# Gain clamping and the inverse differential efficiency line

## Premises and conventions

An edge-emitting diode laser has a waveguide of length $L$ along $z$, with facet 1 at $z=0$ and facet 2 at $z=L$. The derivation rests on these premises.

1. **Carriers.** The active region has volume $V$ and is electrically neutral. Its electron-hole pair density $N$ is uniform. Of the terminal current $I$, a constant fraction $\eta_i$ supplies pairs to the active region. This fraction is the injection efficiency.
2. **Recombination.** Apart from stimulated emission, pairs recombine at the rate $U(N)$ per unit volume, with $U(0)=0$ and $U'(N)>0$.
3. **Light.** One guided mode of frequency $\nu$ and group velocity $v_g$ carries power $P_+(z,t)$ towards facet 2 and $P_-(z,t)$ towards facet 1. Interference between the two waves is averaged out, so their powers add. Spontaneous emission into this mode is neglected.
4. **Gain and loss.** The material gain $g(N)$ has $g'(N)>0$ and does not depend on the light power. With confinement factor $\Gamma$, the mode has gain $\Gamma g$ and internal loss $\alpha_i$, both per unit length and both referring to power. Photons lost through $\alpha_i$ create no pairs in the active region.
5. **Facets.** The power reflectivities satisfy $0<R_1<1$ and $0<R_2<1$. All power that is not reflected leaves as output.
6. **Constancy.** The quantities $\eta_i$, $\alpha_i$, $\Gamma$, $v_g$, $\nu$, $R_1$, $R_2$ and the functions $g$ and $U$ do not change with current.

Here $q$ is the elementary charge, taken positive, and $h$ is Planck's constant. The total output power $P$ is the sum of the powers $P_1$ and $P_2$ leaving the two facets.

## The photon equation and the mirror loss

Power conservation along the guide gives

$$
\frac{1}{v_g}\frac{\partial P_\pm}{\partial t}\pm\frac{\partial P_\pm}{\partial z}=(\Gamma g-\alpha_i)P_\pm . \tag{1}
$$

The reflections at the facets require

$$
P_+(0,t)=R_1P_-(0,t),\qquad P_-(L,t)=R_2P_+(L,t). \tag{2}
$$

Since $N$ is uniform, $g$ does not depend on $z$. We therefore take a mode whose spatial shape stays fixed:

$$
P_+=A(t)e^{\kappa z},\qquad P_-=B(t)e^{-\kappa z}. \tag{3}
$$

The conditions (2) become $A=R_1B$ and $Be^{-\kappa L}=R_2Ae^{\kappa L}$. Eliminating $A$ and dividing by $B$ gives $R_1R_2e^{2\kappa L}=1$. The constant $\kappa$ is thus the mirror loss

$$
\kappa=\alpha_m=\frac{1}{2L}\ln\frac{1}{R_1R_2}. \tag{4}
$$

Inserting (3) into (1) gives the same growth law for both amplitudes:

$$
\frac{dA}{dt}=v_g(\Gamma g-\alpha_i-\alpha_m)A,\qquad
\frac{dB}{dt}=v_g(\Gamma g-\alpha_i-\alpha_m)B . \tag{5}
$$

A wave of power $P_\pm$ stores the energy $P_\pm/v_g$ per unit length. The number $S$ of photons in the mode therefore satisfies

$$
h\nu S=\frac{1}{v_g}\int_0^L(P_++P_-)\,dz . \tag{6}
$$

The integral is linear in $A$ and $B$, so $S$ obeys the growth law (5):

$$
\frac{dS}{dt}=v_g\left[\Gamma g(N)-\alpha_i-\alpha_m\right]S. \tag{7}
$$

The output power follows from the same profile. Multiplying the integral in (6) by $\alpha_m$ gives

$$
\alpha_m\int_0^L(P_++P_-)\,dz
=A(e^{\alpha_mL}-1)+B(1-e^{-\alpha_mL}).
$$

By (2), $A=R_1B$ and $Be^{-\alpha_mL}=R_2Ae^{\alpha_mL}$. The right-hand side is therefore

$$
(1-R_1)B+(1-R_2)Ae^{\alpha_mL}=P_1+P_2 .
$$

The first term is the power transmitted at facet 1 and the second is that transmitted at facet 2. With (6), the total output is

$$
P=h\nu\,v_g\alpha_mS. \tag{8}
$$

## The carrier equation

Stimulated emission, net of stimulated absorption, adds the power $\Gamma g(P_++P_-)$ per unit length. Integrating over $z$ and using (6), we obtain $h\nu\,\Gamma v_ggS$ for the whole mode. This corresponds to $\Gamma v_ggS$ photons per unit time. Each net emitted photon removes one pair, so

$$
\frac{dN}{dt}=\frac{\eta_iI}{qV}-U(N)-\frac{\Gamma v_gg(N)S}{V}. \tag{9}
$$

Equations (7) and (9) form a closed system for $N$ and $S$.

## Steady state and clamping

In a steady state, the right-hand side of (7) vanishes. Hence either $S=0$ or the modal gain equals the total loss. Assume that the gain can reach this loss. Because $g$ increases with $N$, there is then one density $N_{th}$ for which

$$
\Gamma g(N_{th})=\alpha_i+\alpha_m. \tag{10}
$$

Define the threshold current by

$$
I_{th}=\frac{qV\,U(N_{th})}{\eta_i}. \tag{11}
$$

For a steady state with $S>0$, equation (7) forces $N=N_{th}$. Setting (9) to zero, multiplying by $V$ and using (10) and (11), we find

$$
v_g(\alpha_i+\alpha_m)S=\frac{\eta_i}{q}(I-I_{th}). \tag{12}
$$

A positive photon number therefore requires $I>I_{th}$.

It remains to decide between this state and the dark state $S=0$. In the dark state, (9) gives $U(N)=\eta_iI/(qV)$.

- **Below threshold.** If $I<I_{th}$, then $U(N)<U(N_{th})$ and hence $N<N_{th}$. The bracket in (7) is negative, so a small photon number decays. A small deviation of $N$ decays at the rate $U'(N)$. The dark state is stable.
- **Above threshold.** If $I>I_{th}$, a dark state would have $N>N_{th}$. The bracket in (7) would be positive, and a small photon number would grow. The dark state is unstable.

For the lasing state, let $\delta N$ and $\delta S$ be small deviations. Write $g_{th}=g(N_{th})$, and evaluate $U'$ and $g'$ at $N_{th}$. Linearising (9) and (7) gives

$$
\frac{d}{dt}\begin{pmatrix}\delta N\\ \delta S\end{pmatrix}
=
\begin{pmatrix}
-U'-\Gamma v_gg'S/V & -\Gamma v_gg_{th}/V\\
\Gamma v_gg'S & 0
\end{pmatrix}
\begin{pmatrix}\delta N\\ \delta S\end{pmatrix}. \tag{13}
$$

The trace is negative. The determinant is $\Gamma^2v_g^2g_{th}g'S/V$, which is positive because $g_{th}>0$ by (10). Both eigenvalues of a real two-by-two matrix with these signs have negative real parts. The lasing state is therefore stable within equations (7) and (9).

This is gain clamping: above threshold, the stable steady state has $N=N_{th}$ at every current. The recombination rate $VU(N_{th})$ is then fixed, and all additional pairs injected into the active region feed stimulated emission.

## Output power and differential efficiency

Solving (12) for $S$ and inserting the result into (8) gives

$$
P=\eta_d\frac{h\nu}{q}(I-I_{th}),\qquad
\eta_d=\eta_i\frac{\alpha_m}{\alpha_i+\alpha_m}. \tag{14}
$$

The external differential efficiency $\eta_d$ is the number of additional photons leaving through both facets per additional electron of terminal current. It is the product of the injection efficiency and the fraction of generated photons that leave through the facets.

Taking the reciprocal and using (4), we obtain

$$
\frac{1}{\eta_d}
=\frac{1}{\eta_i}\left(1+\frac{\alpha_i}{\alpha_m}\right)
=\frac{1}{\eta_i}\left[1+\frac{2\alpha_iL}{\ln\!\left(1/(R_1R_2)\right)}\right]. \tag{15}
$$

Now consider lasers of different lengths with the same $\eta_i$, $\alpha_i$, $R_1$ and $R_2$. This is a further premise: by (4) and (10), $N_{th}$ changes with $L$, so $\eta_i$ and $\alpha_i$ must not vary with that density. Equation (15) is then a straight line, $1/\eta_d=a+bL$, with

$$
a=\frac{1}{\eta_i},\qquad
b=\frac{2\alpha_i}{\eta_i\ln\!\left(1/(R_1R_2)\right)} .
$$

Its two coefficients give

$$
\eta_i=\frac{1}{a},\qquad
\alpha_i=\frac{b}{2a}\ln\frac{1}{R_1R_2}. \tag{16}
$$

The reflectivities enter the inferred loss but not the inferred injection efficiency. The threshold current may differ from one length to another, since (15) uses the slope of $P$ against $I$ and not its intercept.

## Division of power between the facets

The transmitted powers are $P_1=(1-R_1)B$ and $P_2=(1-R_2)Ae^{\alpha_mL}$. From (2) and (4), $A=R_1B$ and $e^{\alpha_mL}=1/\sqrt{R_1R_2}$. Hence

$$
P_2=(1-R_2)B\sqrt{\frac{R_1}{R_2}},
$$

and the ratio of the facet powers is

$$
\rho=\frac{P_1}{P_2}=\frac{(1-R_1)\sqrt{R_2}}{(1-R_2)\sqrt{R_1}}. \tag{17}
$$

The separate powers follow from their sum:

$$
P_1=\frac{\rho}{1+\rho}P,\qquad P_2=\frac{1}{1+\rho}P. \tag{18}
$$

For equal reflectivities $\rho=1$, so the total output is twice the power from one facet.

## Numerical illustration: an InGaAs laser at 940 nm

Consider a model InGaAs laser emitting at a vacuum wavelength of 940 nm. Its photon energy divided by the elementary charge is $h\nu/q=$ 1.319 V. Four lengths are compared, each with an assumed reflectivity of 0.3 at both facets. The table lists constructed readings of the total slope $dP/dI$ from both facets. The last column follows from $1/\eta_d=(h\nu/q)/(dP/dI)$.

| $L$ (mm) | $dP/dI$ (W/A) | $1/\eta_d$ |
|---:|---:|---:|
| 1 | 1.17 | 1.127 |
| 2 | 1.12 | 1.178 |
| 3 | 1.08 | 1.221 |
| 4 | 1.04 | 1.268 |

Let $y_j=1/\eta_{d,j}$, and let a bar denote the mean over the four lasers. The unweighted least-squares line has

$$
b=\frac{\sum_j(L_j-\bar L)(y_j-\bar y)}{\sum_j(L_j-\bar L)^2},\qquad
a=\bar y-b\bar L .
$$

The readings give $a=$ 1.082 and $b=$ 0.466 cm$^{-1}$. With $\ln(1/(R_1R_2))=$ 2.41, equation (16) yields

$$
\eta_i=\text{0.924},\qquad \alpha_i=\text{0.519}\ \mathrm{cm^{-1}} .
$$

The laser length $L$ is varied in the plot of $1/\eta_d$, while both facet reflectivities stay at 0.3 and the line keeps the fitted $\eta_i$ and $\alpha_i$. The four constructed readings lie close to the least-squares line, which meets the axis $L=0$ at $1/\eta_i=$ 1.082. The rise above this level is the contribution of the internal loss, which grows in proportion to $L$.

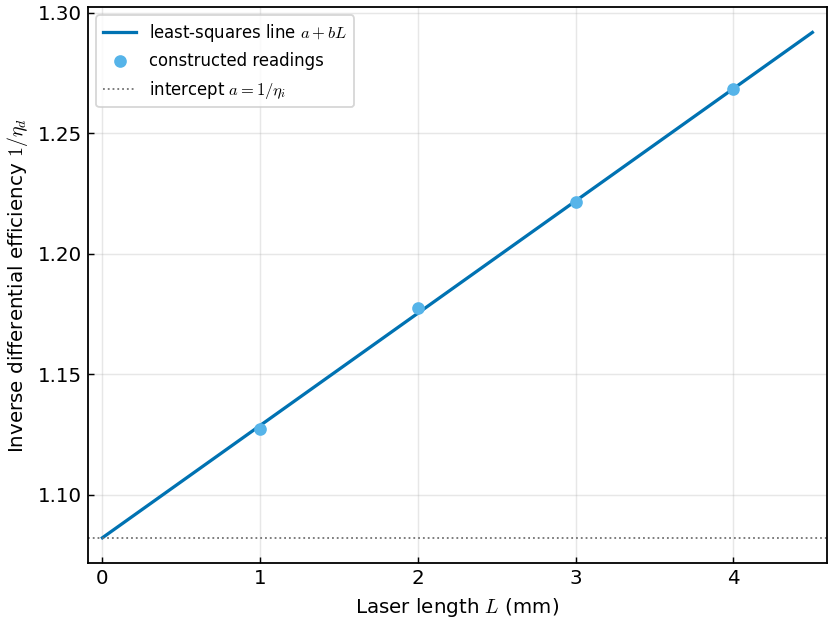

Next take a coated laser of length 4 mm with the same $\eta_i$ and $\alpha_i$. Its assumed reflectivities are $R_1=$ 0.02 and $R_2=$ 0.95, and its assumed threshold current is 0.5 A. Equation (4) gives $\alpha_m=$ 4.95 cm$^{-1}$, and (14) gives $\eta_d=$ 0.837. At a current of 10 A, the total output is

$$
P=\text{10.5}\ \mathrm{W}.
$$

The facet ratio (17) is $\rho=$ 135. By (18), facet 1 emits 10.4 W and facet 2 emits 77.0 mW.

The internal loss absorbs the power $\alpha_i\int_0^L(P_++P_-)\,dz=(\alpha_i/\alpha_m)P=$ 1.10 W. Together with the output, this accounts for the stimulated power $\eta_i(h\nu/q)(I-I_{th})=$ 11.6 W.